# The Vineyard rate for a kinetic Monte Carlo event table

An event table lists, for each state of a crystal, the states it can jump to and the rate of each jump. This guide derives one such rate from the potential energy surface, then fills in the table for an interstitial carbon atom in a model body-centred cubic contact metal. Stop at each **Predict** and answer before reading on.

## 1. Premises and conventions

The system has $N$ vibrational degrees of freedom. $N$ counts coordinates, not atoms. Some atoms are held fixed, so the crystal can neither drift nor rotate freely. Each Cartesian coordinate $x_i$ with mass $m_i$ is replaced by $q_i=\sqrt{m_i}\,x_i$, with conjugate momentum $p_i=\dot q_i$. The Hamiltonian is then

$$H=\tfrac12\sum_{i=1}^{N}p_i^2+V(q).$$

We write $\beta=1/(k_BT)$. Angular frequencies are $\omega$ and cyclic frequencies are $\nu=\omega/2\pi$. The derivation uses four premises.

1. **Classical motion.** The nuclei obey classical mechanics.
2. **Local equilibrium.** While the system is in basin $A$, its phase-space density is proportional to $e^{-\beta H}$.
3. **No recrossing.** Each outward crossing of the dividing surface at a saddle counts as one completed jump.
4. **Harmonic energy.** Near the minimum and near the saddle, $V$ is replaced by its second-order expansion, and the resulting Gaussian integrals are extended to infinity.

At the minimum, normal coordinates $Q_i$ give

$$V=V_A+\tfrac12\sum_{i=1}^{N}\omega_i^2Q_i^2 .$$

At a first-order saddle, normal coordinates $S_j$ give

$$V=V_S+\tfrac12\sum_{j=1}^{N-1}\omega_j'^2S_j^2-\tfrac12\omega_b^2S_N^2 .$$

The dividing surface is the plane $S_N=0$, with $S_N<0$ on the side of $A$. The barrier is $E=V_S-V_A$.

## 2. From crossings to a rate

Let $s=S_N$ and $p_s=\dot s$. During a short time $dt$, a system with $p_s>0$ crosses the surface if it starts in the slab $-p_s\,dt<s<0$. The slab has thickness $p_s\,dt$.

**Predict:** which average gives the crossing rate?

Integrate the equilibrium density over the slab, divide by $dt$, and normalise by the population of the basin:

$$k=\frac{\int dp\,dq\;\delta(s)\,p_s\,\theta(p_s)\,e^{-\beta H}}{\int_A dp\,dq\;e^{-\beta H}} .$$

The delta function selects the surface, and the step function $\theta$ keeps outward motion.

The normal coordinates at the minimum and at the saddle are different rotations (with shifts of origin) of the same $q$. Their Jacobians have magnitude one, and the kinetic energy keeps its form. We may therefore use $Q_i$ in the denominator and $S_j$ in the numerator.

## 3. The momentum integrals

The $N-1$ momenta along the dividing surface give the same factors above and below the line, so they cancel. One momentum remains. Its two integrals are

$$\int_0^\infty p\,e^{-\beta p^2/2}\,dp=\frac1\beta,\qquad \int_{-\infty}^{\infty}e^{-\beta p^2/2}\,dp=\sqrt{\frac{2\pi}{\beta}} .$$

Their ratio is

$$\frac{1/\beta}{\sqrt{2\pi/\beta}}=\frac{1}{\sqrt{2\pi\beta}} .$$

## 4. The position integrals

**Predict:** how many Gaussian integrals appear at the saddle, and how many at the minimum?

The delta function removes $S_N$, which leaves $N-1$ integrals at the saddle. The minimum has $N$. Each one has the form

$$\int_{-\infty}^{\infty}e^{-\beta\omega^2Q^2/2}\,dQ=\frac1\omega\sqrt{\frac{2\pi}{\beta}} .$$

The ratio of the position integrals is therefore

$$\frac{e^{-\beta V_S}\prod_{j=1}^{N-1}\frac{1}{\omega_j'}\sqrt{\frac{2\pi}{\beta}}}{e^{-\beta V_A}\prod_{i=1}^{N}\frac{1}{\omega_i}\sqrt{\frac{2\pi}{\beta}}}
=\sqrt{\frac{\beta}{2\pi}}\;\frac{\prod_{i=1}^{N}\omega_i}{\prod_{j=1}^{N-1}\omega_j'}\;e^{-\beta E}.$$

One factor $\sqrt{2\pi/\beta}$ is left in the denominator because the minimum has one more integral.

## 5. The Vineyard rate

Multiply the results of sections 3 and 4. The temperature factors combine as

$$\frac1{\sqrt{2\pi\beta}}\sqrt{\frac{\beta}{2\pi}}=\frac1{2\pi},$$

so the prefactor does not depend on temperature:

$$k=\frac1{2\pi}\frac{\prod_{i=1}^{N}\omega_i}{\prod_{j=1}^{N-1}\omega_j'}\,e^{-\beta E}.$$

**Predict:** what happens to the factor $1/2\pi$ when every $\omega$ is written as $2\pi\nu$?

The numerator supplies $N$ factors of $2\pi$ and the denominator $N-1$. The one left over cancels the factor $1/2\pi$:

$$\boxed{\,k=\frac{\prod_{i=1}^{N}\nu_i}{\prod_{j=1}^{N-1}\nu_j'}\,e^{-E/k_BT}\,}$$

This is the rate through **one** saddle. Inserting angular frequencies into the boxed formula would make the rate too large by a factor $2\pi$.

### The same rate from two Hessians

Let $D_A$ and $D_S$ be the matrices of second derivatives of $V$ with respect to the mass-weighted coordinates, taken at the minimum and at the saddle. A determinant is the product of the eigenvalues, so

$$\det D_A=\prod_{i=1}^{N}\omega_i^2,\qquad |\det D_S|=\omega_b^2\prod_{j=1}^{N-1}\omega_j'^2 .$$

Solving for the two products and inserting them gives

$$k=\frac{\omega_b}{2\pi}\sqrt{\frac{\det D_A}{|\det D_S|}}\;e^{-\beta E}.$$

The explicit $\omega_b$ cancels the one contained in $\det D_S$. At fixed $E$ and fixed real frequencies, the curvature along the unstable direction does not change the rate.

## 6. What the harmonic step costs in one example

Take a single coordinate $x$ with period $d$ and the potential

$$V(x)=\frac E2\left(1-\cos\frac{2\pi x}{d}\right).$$

The basin is $-d/2<x<d/2$. Set $\varphi=2\pi x/d$ and $b=\beta E/2$. The basin integral is proportional to

$$Z=\int_{-\pi}^{\pi}e^{-b(1-\cos\varphi)}\,d\varphi .$$

**Predict:** the cosine well is flatter than its parabola. Is $Z$ larger or smaller than the harmonic value $Z_h=\sqrt{2\pi/b}$ at large $b$?

Since $1-\cos\varphi=\varphi^2/2-\varphi^4/24+\dots$, the integrand is

$$e^{-b\varphi^2/2}\left(1+\frac{b\varphi^4}{24}+\dots\right).$$

The Gaussian average of $\varphi^4$ is $3/b^2$. The omitted terms contribute at order $b^{-2}$. Hence

$$Z=Z_h\left[1+\frac1{8b}+O(b^{-2})\right].$$

The well is more populated than its parabola suggests. The momentum factor and the barrier energy are the same in both calculations, so the rate with the full potential, $k_{\text{full}}$, satisfies

$$\frac{k_{\text{full}}}{k}=\frac{Z_h}{Z}=1-\frac{k_BT}{4E}+O\!\left[\left(\frac{k_BT}{E}\right)^2\right].$$

For this potential the Vineyard rate is too high at leading order, and the relative error vanishes as $k_BT/E\to0$.

How far does the first-order correction account for the error of the Vineyard rate? The plot compares the full ratio $Z_h/Z$ for the cosine potential with $1-k_BT/4E$; both depend only on $k_BT/E$. The curves merge at small $k_BT/E$, but towards higher temperature the full ratio falls increasingly below the straight line, so the first-order term understates the error over the range shown.

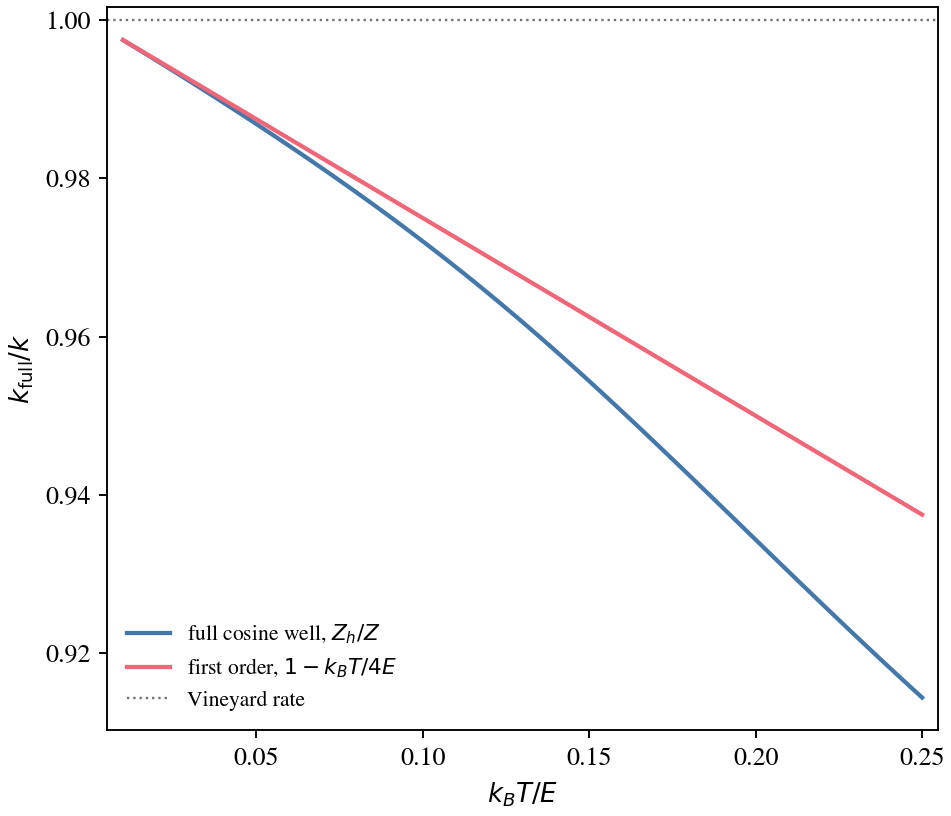

## 7. From one rate to an event table

### Forward and reverse entries

Suppose the saddle connects $A$ to another minimum $B$. Both directions use the same $V_S$ and the same $\nu_j'$. Dividing the two Vineyard rates removes them:

$$\frac{k_{AB}}{k_{BA}}=\frac{\prod_i\nu_i^{A}}{\prod_i\nu_i^{B}}\,e^{-\beta(V_B-V_A)} .$$

The harmonic equilibrium weight of a basin is $w\propto e^{-\beta V}/\prod_i\nu_i$, so the right-hand side equals $w_B/w_A$. Therefore

$$w_Ak_{AB}=w_Bk_{BA},$$

which is detailed balance. A table that uses the same saddle data for both directions satisfies it.

### Waiting time and choice of event

Add the kinetic Monte Carlo premise that jumps have no memory: event $i$ occurs during $dt$ with probability $k_i\,dt$, however long the system has already waited. Let $K=\sum_i k_i$. The probability $P(t)$ of no jump up to time $t$ obeys

$$\frac{dP}{dt}=-KP,\qquad P(0)=1,\qquad\text{so}\qquad P(t)=e^{-Kt}.$$

The mean waiting time is

$$\int_0^\infty t\,K e^{-Kt}\,dt=\frac1K .$$

The probability that event $i$ comes first is

$$\int_0^\infty k_i e^{-Kt}\,dt=\frac{k_i}{K}.$$

**Predict:** how can a random number $u$, uniform between 0 and 1, supply the waiting time?

Set $t=-\ln u/K$. Then $t>\tau$ means $u<e^{-K\tau}$, which has probability $e^{-K\tau}$, as required. A second, independent random number selects event $i$ with probability $k_i/K$.

## 8. Numerical illustration: interstitial carbon in a bcc contact metal

### The sites

The model holds the metal atoms fixed at the points of a perfect body-centred cubic lattice with cube edge $a$. The carbon atom alone moves, so $N=3$. Its minimum is assumed to be the octahedral site $(\tfrac12,\tfrac12,0)a$. The neighbouring octahedral sites lie at a distance $a/2$ along $\pm x$ and $\pm y$, so there are four jumps.

Consider the jump along $-y$ to $(\tfrac12,0,0)a$. Its midpoint is the tetrahedral site $(\tfrac12,\tfrac14,0)a$. Symmetry makes the force vanish there, and the model assumes that this point is a first-order saddle with its unstable direction along $y$.

**Predict:** which force constants must be equal?

- At the minimum, a fourfold rotation about $z$ exchanges the $x$ and $y$ directions. Both have force constant $K_p$, while the $z$ direction has $K_z$.
- At the saddle, a fourfold rotation about $y$ combined with inversion through the site exchanges the $x$ and $z$ directions. Both have force constant $K_t$.

The fourfold rotation at the minimum also maps the four jumps onto one another, so they have equal rates.

### The inputs

The temperature is 900 K and the carbon mass is 12 amu. The assumed barrier is 0.8 eV. The force constants in the table are also assumed. Each frequency follows from $\nu=\sqrt{K_\alpha/m}/2\pi$, where $K_\alpha$ is the force constant of the mode.

| Mode | Number of modes | Assumed force constant (eV/Å²) | $\nu$ (s⁻¹) |
|---|---:|---:|---:|
| Minimum, along $z$ | 1 | 10 | 1.43 × 10¹³ |
| Minimum, along $x$ and $y$ | 2 | 5 | 1.01 × 10¹³ |
| Saddle, along $x$ and $z$ | 2 | 8 | 1.28 × 10¹³ |

### The table entry

With three frequencies above the line and two below, the prefactor is

$$k_0=\frac{\nu_z\,\nu_p^2}{\nu_t^2}=\nu_z\frac{K_p}{K_t}.$$

Its value is 8.92 × 10¹² s⁻¹. The Boltzmann factor $e^{-E/k_BT}$ is 3.31 × 10⁻⁵. Their product is the rate of one jump:

**$k$ = 2.95 × 10⁸ s⁻¹ for each of the four directions.**

**Predict:** is the mean residence time $1/k$?

No: four exits compete, so $K=4k$. The total exit rate is 1.18 × 10⁹ s⁻¹, and the mean residence time $1/K$ is 0.846 ns. Each direction is selected with probability $1/4$. These values belong to the model defined by the assumed barrier and force constants.